\section*{Yield onset and shakedown range of a copper via}

\subsection*{What dimensions settle}

\textbf{Student.} The yield stress $\sigma_y$ and Young's modulus $E$ have the same dimension. How can dimensional analysis then fix the temperature change at which a copper via in silicon first yields?

\textbf{Lecturer.} It narrows the form, and linearity finishes the job. Take an infinitely long circular via of radius $a$, bonded to unbounded silicon. The via is isotropic, with constants $E$, $\nu$ and shear modulus $\mu=E/[2(1+\nu)]$, where $0\le\nu<1/2$. It is perfectly plastic, with a constant von Mises yield stress $\sigma_y$. The silicon is isotropic and stays elastic, with shear modulus $m\mu$. Strains are small, the temperature is uniform, and no property depends on temperature.

Let $T_0$ be the stress-free temperature, $\Delta T=|T-T_0|$, and $\Delta\alpha=\alpha_{\rm Cu}-\alpha_{\rm Si}$. The dimensionless groups are $|\Delta\alpha|\Delta T$, $\sigma_y/E$, $m$ and the two Poisson ratios. The radius is the sole length, so it enters no group.

\textbf{Student.} That still permits any function of $\sigma_y/E$.

\textbf{Lecturer.} Until first yield the stress is proportional to $\Delta\alpha\,\Delta T$. The equivalent stress is therefore $E|\Delta\alpha|\Delta T/G$, with a dimensionless $G$ that contains elastic ratios and no yield stress. Setting it equal to $\sigma_y$ gives
\begin{equation}
\Delta T_y=G\,\frac{\sigma_y}{E|\Delta\alpha|}.
\end{equation}
At fixed elastic ratios, doubling $\sigma_y$ doubles the onset, and doubling $E$ or $|\Delta\alpha|$ halves it. These power laws have no corrections under the stated premises. The onset tends to zero for small $\sigma_y$ and grows without bound for small $|\Delta\alpha|$.

\subsection*{The stress in the via}

\textbf{Student.} Then $G$ carries all the mechanics. I would like to see it derived with plastic strain included, because cycling will need that.

\textbf{Lecturer.} Count tension as positive and measure strains from freely expanding silicon. The thermal misfit strain is $\varepsilon=\Delta\alpha(T-T_0)$. Let the via carry a uniform axial plastic strain $p$. Plastic flow preserves volume, so the in-plane plastic strain is $-p/2$ in each direction.

The long via shares the axial strain of the silicon, which is zero in this reference. The radial displacement is $u=Ar$ inside and $u=Aa^2/r$ outside. The elastic strains in the via are
\begin{equation}
e_r=e_\theta=A-\varepsilon+\frac p2,\qquad e_z=-\varepsilon-p .
\end{equation}
The outside field has no volume change, so its radial stress at the interface is $-2m\mu A$, and the Poisson ratio of silicon drops out. With $\lambda=2\mu\nu/(1-2\nu)$, continuity of radial stress reads
\begin{equation}
2(\lambda+\mu)e_r+\lambda e_z=-2m\mu A .
\end{equation}
Solving for $A$ gives
\begin{equation}
A=\frac{2(1+\nu)\varepsilon-(1-2\nu)p}{2G},\qquad G=1+m(1-2\nu).
\end{equation}
The two in-plane stresses are equal, so the von Mises stress is $|s|$ with $s=\sigma_z-\sigma_r=2\mu(e_z-e_r)$. Inserting $A$,
\begin{equation}
s=-\frac{E}{G}\,(\varepsilon+\kappa p),\qquad
\kappa=\frac{3G-1+2\nu}{2(1+\nu)} .
\end{equation}
For $p=0$ this confirms the meaning of $G$ in the onset formula.

\textbf{Student.} And if copper and silicon are given the same elastic constants?

\textbf{Lecturer.} Then $m=1$, and
\begin{equation}
\Delta T_y=\frac{2(1-\nu)\sigma_y}{E|\Delta\alpha|},\qquad
\kappa=\frac{5-4\nu}{2(1+\nu)} .
\end{equation}
The stress is uniform across the via, so its whole section reaches yield together.

\subsection*{Stiffness and Poisson's ratio}

\textbf{Student.} Stiffer silicon squeezes the via harder. Why does that not bring yield forward?

\textbf{Lecturer.} Because yield responds to $\sigma_z-\sigma_r$, not to pressure. Stiffer surroundings add lateral stress of the same sign as the axial stress and reduce the difference. The two regimes are
\begin{equation}
G=1+m(1-2\nu)\quad(m\to0),\qquad
G=m(1-2\nu)\left[1+\frac{1}{m(1-2\nu)}\right]\quad(m\to\infty).
\end{equation}
For $m\to0$ the via is held axially and free laterally. Its axial stress is $-E\varepsilon$, and $G=1$. For large $m$ it is held on all sides, the stress approaches a pure pressure, and the onset grows in proportion to $m$. The leading terms $1$ and $m(1-2\nu)$ meet at
\begin{equation}
m_\times=\frac{1}{1-2\nu}.
\end{equation}

\textbf{Student.} So a nearly incompressible via would need extremely stiff surroundings to notice them?

\textbf{Lecturer.} Yes. At fixed $m$, put $\nu=1/2-\eta$, which gives $G=1+2m\eta$. As $\eta\to0$ the surroundings drop out of the onset. At the other end, $\nu\to0$ gives $G=1+m-2m\nu$. For equal constants $G$ thus falls from 2 at $\nu=0$ towards 1 at $\nu=1/2$. Its two contributions, $1$ and $1-2\nu$, are equal at $\nu=0$, so that end is the crossover for $m=1$.

\subsection*{Neighbours and free faces}

\textbf{Student.} A wafer holds many vias, and it has faces. Unbounded silicon hides both.

\textbf{Lecturer.} Take equal constants and treat the two effects one at a time. For the neighbours, use a model cell: a long silicon cylinder of radius $b$ around the via, with a traction-free outer surface and no net axial force. Its via area fraction is $f=a^2/b^2$.

Start from the unbounded solution, in which the via has stresses $\sigma_r$ and $\sigma_z$. At radius $b$ the radial stress is $f\sigma_r$. The silicon has no axial stress, so the mean axial stress of the cell is $f\sigma_z$. Subtract a uniform in-plane stress $f\sigma_r$ and a uniform axial stress $f\sigma_z$. With equal constants these uniform stresses are compatible throughout the cell, and they satisfy both conditions. Every via stress is multiplied by $1-f$, hence
\begin{equation}
\Delta T_y(f)=\frac{\Delta T_y(0)}{1-f}=\Delta T_y(0)\,(1+f+\dots).
\end{equation}
For $f\to1$ the silicon shell is thin and the onset diverges as $1/(1-f)$. It has doubled at $f=1/2$, which serves as the crossover. The same factor multiplies the stress caused by $p$, so $\kappa$ is unchanged.

\textbf{Student.} And the faces? How deep is deep?

\textbf{Lecturer.} Return to a single via, now in a half-space with its free face at depth $z=0$. Cut the infinite solution at that plane. The cut carries no shear, and its normal stress is $-P$ on the via, with $P=E\varepsilon/(1-\nu)$, and zero on the silicon. Adding a surface tension $P$ over the disk $r<a$ frees the face.

Boussinesq's point-load solution, integrated over the disk, gives the added stresses on the axis. With $\zeta=z/\sqrt{a^2+z^2}$,
\begin{equation}
\sigma_z^{\rm add}=P(1-\zeta^3),\qquad
\sigma_r^{\rm add}=\frac P2\left[1+2\nu-2(1+\nu)\zeta+\zeta^3\right].
\end{equation}
The elastic stress difference on the axis, divided by its deep value $-P/2$, becomes
\begin{equation}
q(z)=2\nu-2(1+\nu)\zeta+3\zeta^3 .
\end{equation}
Its two regimes are
\begin{equation}
q=1-\frac{7-2\nu}{2}\frac{a^2}{z^2}+\dots\ (z\gg a),\qquad
q=2\nu-2(1+\nu)\frac za+\dots\ (z\ll a).
\end{equation}
The deep correction, extrapolated, reaches one at $z_\times=a\sqrt{(7-2\nu)/2}$. Deep therefore means $z\gg z_\times$.

\textbf{Student.} Does $q$ also give the temperature at which the via yields near the face?

\textbf{Lecturer.} No. It gives the elastic stress on the axis, while near the face the stress also varies with radius. The onset formula belongs to the infinitely long via, and $q$ shows how the axis approaches that limit.

\subsection*{Cycling}

\textbf{Student.} Suppose the via has yielded. Why should the next cycle be harmless, when the stress already sits at the yield limit?

\textbf{Lecturer.} Because a reversal moves the stress away from that limit. Return to the long via and take $\Delta\alpha>0$; a negative sign exchanges hot and cold. While $p$ is constant, a temperature change $\delta T$ changes $s$ by $-\sigma_y\,\delta T/\Delta T_y$. The elastic interval from $+\sigma_y$ to $-\sigma_y$ is $2\sigma_y$ wide, so it spans a temperature interval of $2\Delta T_y$.

Let the cycle have total range $\Delta T_r=T_{\max}-T_{\min}$. Suppose the via yields on the way to the cold end, where it arrives with $s=+\sigma_y$. Heating by $\Delta T_r$ brings it to
\begin{equation}
s_{\rm hot}=\sigma_y\left(1-\frac{\Delta T_r}{\Delta T_y}\right).
\end{equation}
This is no lower than $-\sigma_y$ if
\begin{equation}
\Delta T_r\le 2\,\Delta T_y .
\end{equation}
Cooling then retraces the same line. Yield at the hot end leads to the same condition by symmetry. Once the yielding excursion is over, the cycles are purely elastic: the via has shaken down.

\textbf{Student.} The stress-free temperature has vanished from the condition. Is that legitimate?

\textbf{Lecturer.} It is. $T_0$ decides whether the first excursion yields and how much plastic strain it leaves. That strain shifts the elastic interval along the temperature axis without changing its width.

\textbf{Student.} What happens just above the limit?

\textbf{Lecturer.} Each sweep uses $2\Delta T_y$ to cross the elastic interval and flows for the rest. During flow $s$ is constant, so $dp=-d\varepsilon/\kappa$. In the repeating cycle the plastic strain per sweep is
\begin{equation}
\delta p=\frac{|\Delta\alpha|}{\kappa}\,(\Delta T_r-2\Delta T_y),
\end{equation}
with opposite signs on heating and cooling. It starts linearly at the limit. For $\Delta T_r\gg\Delta T_y$ it tends to $|\Delta\alpha|\Delta T_r/\kappa$, with relative correction $-2\Delta T_y/\Delta T_r$.

\textbf{Student.} Then a softer metal must dissipate more in each cycle.

\textbf{Lecturer.} Test that with the plastic work per volume and cycle, $w=2\sigma_y\,\delta p$. Put $y=\Delta T_y/\Delta T_r$ and vary $\sigma_y$ alone:
\begin{equation}
w=\frac{2E(\Delta\alpha)^2(\Delta T_r)^2}{G\kappa}\;y(1-2y),\qquad 0\le y\le\frac12 .
\end{equation}
For small $y$ the work grows as $y$, with relative correction $-2y$: the metal flows far but resists little. Near shakedown, with $\delta=1/2-y$, the last factor is $\delta(1-2\delta)$: the metal resists but hardly flows. The leading lines $y$ and $1/2-y$ cross at $y=1/4$, which is also where $w$ has its maximum,
\begin{equation}
w_{\max}=\frac{E(\Delta\alpha)^2(\Delta T_r)^2}{4G\kappa}.
\end{equation}
Softening therefore raises the dissipation down to $y=1/4$ and lowers it beyond.

\subsection*{Device cycling}

\textbf{Student.} Put in a device cycle between −40 and 125 $^\circ$C.

\textbf{Lecturer.} The range is 165 K. I use a model via with equal constants and these assumed parameters: $E=$ 110 GPa, $\nu=$ 0.3, $\Delta\alpha=$ 14 parts per million per kelvin, $\sigma_y=$ 200 MPa. The results belong to this model. They are
\[
\begin{tabular}{lr}
onset $\Delta T_y$ & 182 K\\
shakedown range $2\Delta T_y$ & 364 K\\
yield stress at the shakedown limit & 90.8 MPa\\
stiffness crossover $m_\times$ & 2.50\\
depth crossover $z_\times/a$ & 1.79
\end{tabular}
\]
The device range is below the shakedown range, so the repeated cycles are elastic.

\textbf{Student.} The range is even below $\Delta T_y$. Does the via ever yield?

\textbf{Lecturer.} That depends on $T_0$. If $T_0$ lies within the cycle, neither excursion reaches $\Delta T_y$, and the via never yields. Now assume $T_0=$ 300 $^\circ$C. The first cooling to the cold end spans 340 K, which exceeds $\Delta T_y$. It leaves an axial plastic strain of 0.152 \%. From then on $s$ runs between 200 MPa at the cold end and 18.5 MPa at the hot end, without further flow.

\textbf{Student.} And a softer via?

\textbf{Lecturer.} Lower the assumed yield stress to 60 MPa. The shakedown range shrinks to 109 K, less than the device range. Each sweep now produces a plastic strain of 0.0536 \%, reversed by the next sweep. Across all yield stresses, the largest plastic work is 71.7 kJ\,m$^{-3}$ per cycle, reached at $\sigma_y=$ 45.4 MPa.

Varying $\sigma_y$ alone in $w=2\sigma_y\,\delta p$ shows how softening first raises the dissipation and then lowers it. The figure plots $w$ against $\sigma_y$ for the device range of 165 K, with equal elastic constants and with $E=$ 110 GPa, $\nu=$ 0.3 and $\Delta\alpha=$ 14 parts per million per kelvin held fixed. The work is zero above the shakedown limit at 90.8 MPa; below it, the work climbs to its maximum at half that yield stress and falls back to zero for a very soft via.

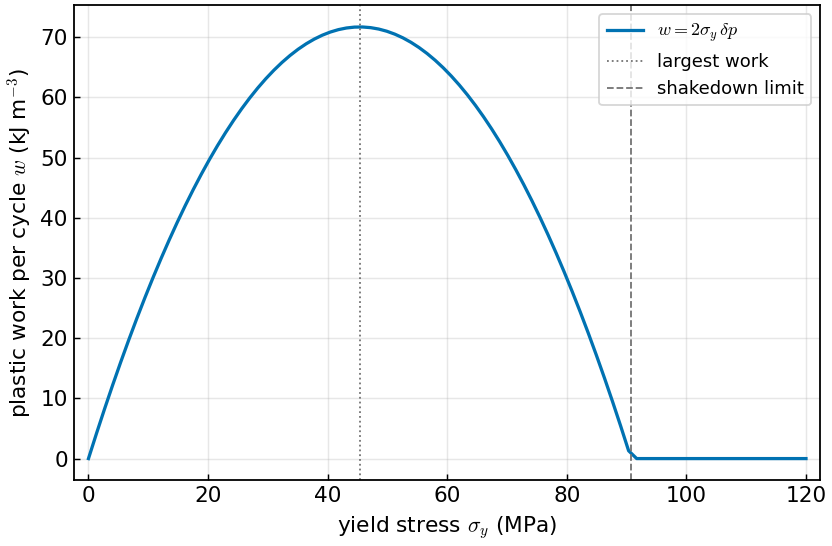

\textbf{Student.} How far do the neighbours and the face move the first model?

\textbf{Lecturer.} For an assumed area fraction $f=$ 0.1, the onset rises to 202 K and the shakedown range to 404 K. For the single via at an assumed depth of 10 radii, the elastic stress difference on the axis is 3.15 \% below its deep value. The leading correction alone gives 3.20 \%.

Under the stated premises, then, $\Delta T_y$ measured from $T_0$ governs the first yield, and $2\Delta T_y$ measured from end to end governs the repeated cycle.